APPENDIX. Relativistic nuclear recoil: limits and scaling of the one-electron expectation value

A.1 Operator and conventions

Units with ħ = c = 1 are used until numbers are needed. The electron has mass m, the nucleus has charge number Z and mass M, and α_fs is the fine-structure constant. The coupling is ζ = Zα_fs. The symbol α stands for the vector of Dirac matrices, β for the fourth Dirac matrix, and n = r/r for the unit vector from the nucleus to an electron. The nucleus is a point without spin, and terms of first order in 1/M are kept.

In the frame of zero total momentum the nucleus carries P = −Σ_j p_j. Its kinetic energy is P²/(2M). Its velocity u = P/M also couples to electron i by instantaneous transverse exchange in Coulomb gauge, with the energy (ζ/2r_i)[α_i·u + (α_i·n_i)(n_i·u)]. The sum of the two is the recoil operator

H_M = (1/2M) Σ_ij [ p_i·p_j − (ζ/r_i)(α_i + (α_i·n_i) n_i)·p_j ].

It is used here as the effective recoil operator through order ζ⁴m²/M. Higher powers of ζ in its expectation value belong to this operator and are not the complete recoil energy at those orders.

For one electron the double sum has a single term. The unperturbed Hamiltonian is h = α·p + βm + V with V = −ζ/r, and hψ = Eψ, where E includes the rest energy. Angle brackets denote expectation values in ψ. The recoil shift of a level is ⟨H_M⟩.

A.2 The closed form

Three steps give ⟨H_M⟩. They require the integrals of 1/r² and p² to converge at the origin. Near r = 0 a state with Dirac quantum number κ behaves as r^(γ_κ−1), where γ_κ = √(κ² − ζ²), so the condition is γ_κ > 1/2. It holds for every κ if ζ < √3/2. All nuclei from H to Bi satisfy this bound.

Step 1. The expectation value of i[h, r·p] = α·p − r·∇V vanishes in a bound eigenstate. Since r·∇V = −V, this gives ⟨α·p⟩ = −⟨V⟩. Inserted into E = ⟨α·p⟩ + m⟨β⟩ + ⟨V⟩, it yields m⟨β⟩ = E.

Step 2. The commutator with n·p is

i[h, n·p] = (1/r)[α·p − (α·n)(n·p)] − ζ/r².

Its expectation value vanishes too, because the surface term at the origin scales as r^(2γ_κ−1). Multiplication by ζ gives

⟨(ζ/r)(α·n)(n·p)⟩ = ⟨(ζ/r) α·p⟩ − ⟨V²⟩.

Let T denote the expectation value of (ζ/r)(α + (α·n)n)·p. Then T = −2⟨V α·p⟩ − ⟨V²⟩. With α·pψ = (E − V − βm)ψ this becomes

T = −2E⟨V⟩ + ⟨V²⟩ + 2m⟨βV⟩.

Step 3. Since p² = (α·p)², the norm of (E − V − βm)ψ gives

⟨p²⟩ = E² + m² − 2mE⟨β⟩ − 2E⟨V⟩ + ⟨V²⟩ + 2m⟨βV⟩.

The last three terms are T. They cancel in ⟨p²⟩ − T, and step 1 replaces m⟨β⟩ by E. Hence

⟨H_M⟩ = (⟨p²⟩ − T)/(2M) = (m² − E²)/(2M).

A bound state with 0 < E < m is therefore raised by recoil. For a transition from state a to state b with energy ΔE = E_b − E_a, the recoil contribution is

Δ_rec = −(E_b² − E_a²)/(2M) = −ΔE (E_a + E_b)/(2M).

The relative shift of a transition is thus minus the mean Dirac energy of its two levels divided by M.

A.3 Dimensional analysis

With all constants restored, the shift depends on m, M, ħ, c and Ze²/(4πε₀), besides the quantum numbers. These five quantities contain three independent dimensions and form two dimensionless groups, ζ = Ze²/(4πε₀ħc) and m/M. An energy of first order in 1/M must have the form

⟨H_M⟩ = K F(ζ), K = m²c²/(2M).

The nonrelativistic limit c → ∞ must be finite and free of c. Since K grows as c² and ζ falls as 1/c, this requires F = Cζ² at small ζ. The closed form supplies the whole function, F = 1 − (E/mc²)², and with it the constant C.

A.4 Principal and angular quantum numbers

Let n now also denote the principal quantum number where it stands without a vector, and let n_r = n − |κ|. The Dirac energy in the point Coulomb field is E = m[1 + ζ²/(n_r + γ_κ)²]^(−1/2). Therefore

F = ζ²/N², N² = (n_r + γ_κ)² + ζ² = n² − 2n_r(|κ| − γ_κ).

For n_r = 0, N equals n and F = ζ²/n² without further powers of ζ. The 1s level belongs to this class, so its shift is ζ²m²/(2M).

For n_r > 0 and small ζ, |κ| − γ_κ = ζ²/(2|κ|) + O(ζ⁴), and

F = (ζ²/n²)[1 + n_r ζ²/(|κ| n²) + O(ζ⁴)].

At fixed κ and large n the relative correction falls as 1/n. At fixed n_r and large |κ| it falls as 1/|κ|³. Both limits restore the law 1/n².

For s levels, with γ = √(1 − ζ²), the relative change of N² from n² is −2(n − 1)(1 − γ)/n². Because (n − 1)/n² ≤ 1/4, with equality at n = 2, its magnitude is at most (1 − γ)/2. This is below 1/4 in the whole range ζ < √3/2. There is consequently no crossover in n at which the correction overtakes the leading term, and 2s has the largest relative correction of all s levels.

A.5 The 1s–2s interval as a function of coupling

The two levels have E_1s = mγ and E_2s = m√((1 + γ)/2), so

F_1s = 1 − γ² = ζ², F_2s = (1 − γ)/2.

Their difference gives the recoil contribution to the interval,

Δ_rec = K(F_2s − F_1s) = −(K/2)(1 − γ)(1 + 2γ).

Weak coupling. With 1 − γ = ζ²/2 + ζ⁴/8 + O(ζ⁶),

Δ_rec = K[ −(3/4)ζ² + (1/16)ζ⁴ + O(ζ⁶) ].

Relative to the leading term the correction is −ζ²/12. It comes from 2s, since F_1s has no ζ⁴ term.

Strong coupling. Let s = 2γ − 1, which goes to zero at the edge ζ = √3/2. The interval shift becomes −(K/2)(1 − s/2 − s²/2), and it stays finite. Division by the nonrelativistic law −(3/4)Kζ² defines

G = (2/3)(1 + 2γ)/(1 + γ) = (8/9)[1 + s/6 + O(s²)].

G increases with γ. It runs from 8/9 at the edge to 1 at zero coupling, so the quadratic law sets the scale of the interval shift throughout this range.

Scaling of the Dirac binding energy by the reduced mass would give the first-order level shift (m/M)(m − E). The operator gives

(m² − E²)/(2M) = (m/M)(m − E) − (m − E)²/(2M).

The second term lowers each level. For the interval it contributes K(15/64)ζ⁴ at leading order, since the square of the binding energy is ζ⁴m²/4 for 1s and ζ⁴m²/64 for 2s.

A.6 Kinetic and transverse parts

The small correction in the sum conceals larger corrections in its parts. Write ⟨H_M⟩ = K(F_kin − F_tr), with F_kin = ⟨p²⟩/m² and F_tr = T/m².

For 1s the upper and lower radial functions have the same shape. Hence m⟨βV⟩ = E⟨V⟩, and T reduces to ⟨V²⟩. The radial density is proportional to r^(2γ) exp(−2ζmr), which gives

F_tr = 2ζ⁴/[γ(2γ − 1)], F_kin = ζ² + F_tr.

At weak coupling F_tr = 2ζ⁴[1 + (3/2)ζ² + O(ζ⁴)]. Near the edge

F_tr = 9/(4s) − 21/4 + O(s), s = 2√3(√3/2 − ζ) to leading order.

Both parts diverge there, while their difference tends to 3/4.

The ratio of the transverse part to the net shift is

R = F_tr/ζ² = 2ζ²/[γ(2γ − 1)],

which grows monotonically with ζ. It passes through 1 where 4γ² − γ − 2 = 0, that is at γ = (1 + √33)/8. This corresponds to ζ = 0.538 and Z = 73.7. At smaller coupling the net shift exceeds the magnitude of the transverse part; at larger coupling the order is reversed. At the crossover the kinetic part is twice the net shift.

The plot below shows F_kin, F_tr and their difference F = ζ² for the 1s level as functions of the coupling. Both parts rise more steeply than the net shift at strong coupling, and the transverse part crosses it at the marked value ζ = 0.538.

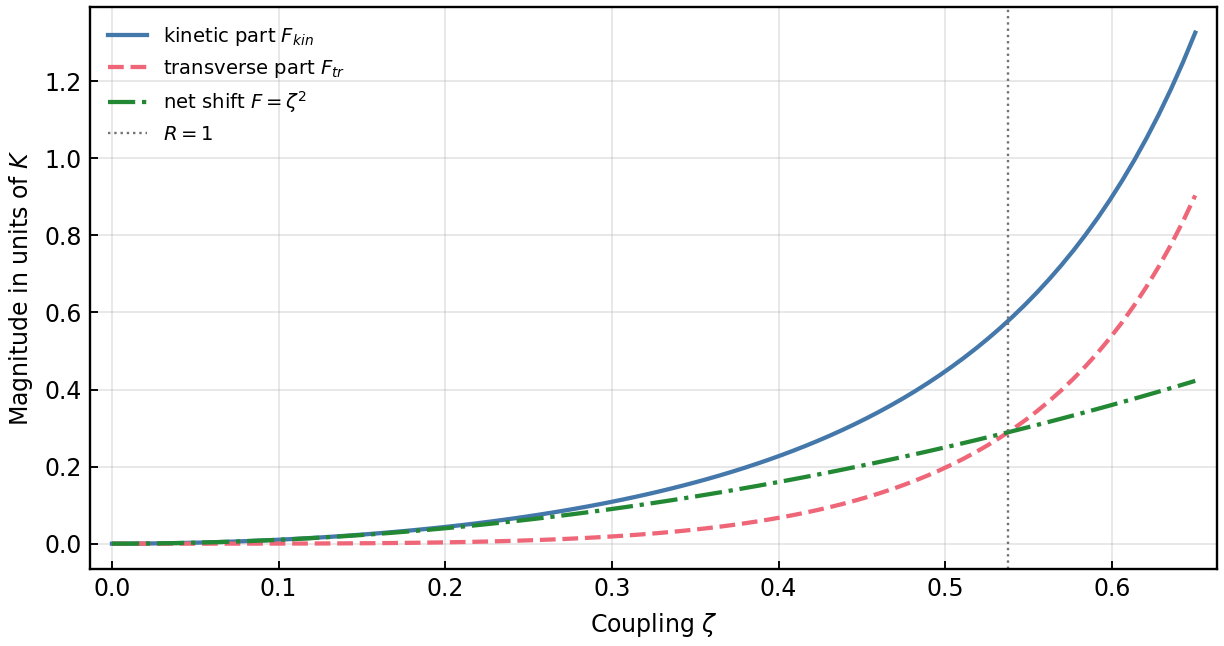

For 2s the leading transverse term follows from the nonrelativistic orbital φ. To order ζ⁴,

T = 2(m − E)⟨V⟩ + ⟨V²⟩ + (ζ/m)∫|∇φ|²/r d³r.

The last term arises because the lower component is σ·pφ/(2m), σ being the Pauli matrices. With φ proportional to (1 − ρ/2)exp(−ρ/2) and ρ = ζmr, the three terms are −1/16, 1/4 and 3/16 in units of m²ζ⁴. Thus F_tr = (3/8)ζ⁴ for 2s, and F_kin = ζ²/4 + (7/16)ζ⁴.

In the 1s–2s interval the ζ⁴ terms are therefore

kinetic: −(25/16)Kζ⁴,
transverse: +(26/16)Kζ⁴,
sum: +(1/16)Kζ⁴.

Omission of the transverse part would reverse the sign of the relativistic correction and multiply its magnitude by 25.

The ratios R for 1s and G for the interval, evaluated for hydrogen-like systems with point nuclei, are:

Z = 1: R = 1.07 × 10⁻⁴, G = 0.9999956
Z = 29 (Cu): R = 0.0960, G = 0.9962
Z = 74 (W): R = 1.01, G = 0.9713
Z = 83 (Bi): R = 1.56, G = 0.9621

A.7 Mass ratio

Let ε = m/M. The expectation value of H_M is linear in ε at fixed m and vanishes for M → ∞. Its next correction in ε can be derived in the nonrelativistic two-body problem. There the reduced mass m/(1 + ε) replaces m, and the full mass effect on the interval is

Δ_nr = −(3/8)ζ²m ε/(1 + ε).

For small ε this equals −(3/8)ζ²m(ε − ε² + …), so the relative correction to the linear law is −ε. For large ε the factor ε/(1 + ε) tends to 1 − 1/ε and the mass effect saturates. The linear law and the saturated value intersect at ε = 1, where the full nonrelativistic result is half of either.

Two small corrections now compete in the interval: −ζ²/12 from relativity and −ε from the second order in the mass ratio. They are equal at ζ² = 12ε. To express this condition in Z, take a model nucleus of mass M = νZ amu with an assumed ν = 2. Then

Z³ = 12m/(ν α_fs² amu),

which gives Z = 3.95. In this model the second-order mass correction is the larger one up to Z = 3, and the relativistic correction is the larger one from Z = 4.

A.8 Numbers for hydrogen 1s–2s

For Z = 1 and M equal to the proton mass, ε = 5.45 × 10⁻⁴ and ζ² = 5.33 × 10⁻⁵. The recoil energy scale is K = 139 eV. Energies divided by Planck's constant are as follows.

1s shift, Kζ²: 1791.70 GHz
2s shift, K(1 − γ)/2: 447.932 GHz
Interval, 2s minus 1s: −1343.77 GHz

The recoil contribution lowers the transition frequency. The corrections to its leading term −(3/4)Kζ² are:

Relativistic, kinetic part, −(25/16)Kζ⁴: −149 MHz
Relativistic, transverse part, +(26/16)Kζ⁴: 155 MHz
Relativistic, sum, +(1/16)Kζ⁴: 5.96 MHz
Second order in the mass ratio, +(3/4)Kζ²ε: 732 MHz

The last entry comes from the nonrelativistic two-body problem and is not part of ⟨H_M⟩. It is 123 times the relativistic sum, which places hydrogen on the mass-dominated side of ζ² = 12ε.

The departure from a reduced-mass scaling of the Dirac binding energies, +(15/64)Kζ⁴, amounts to 22.4 MHz in the interval. It exceeds the relativistic sum by the factor 15/4. The difference arises from the reference chosen: the scaled Dirac interval already contains a first-order recoil term of −(11/64)Kζ⁴, and −11/64 + 15/64 = 1/16 recovers the correction obtained from the operator.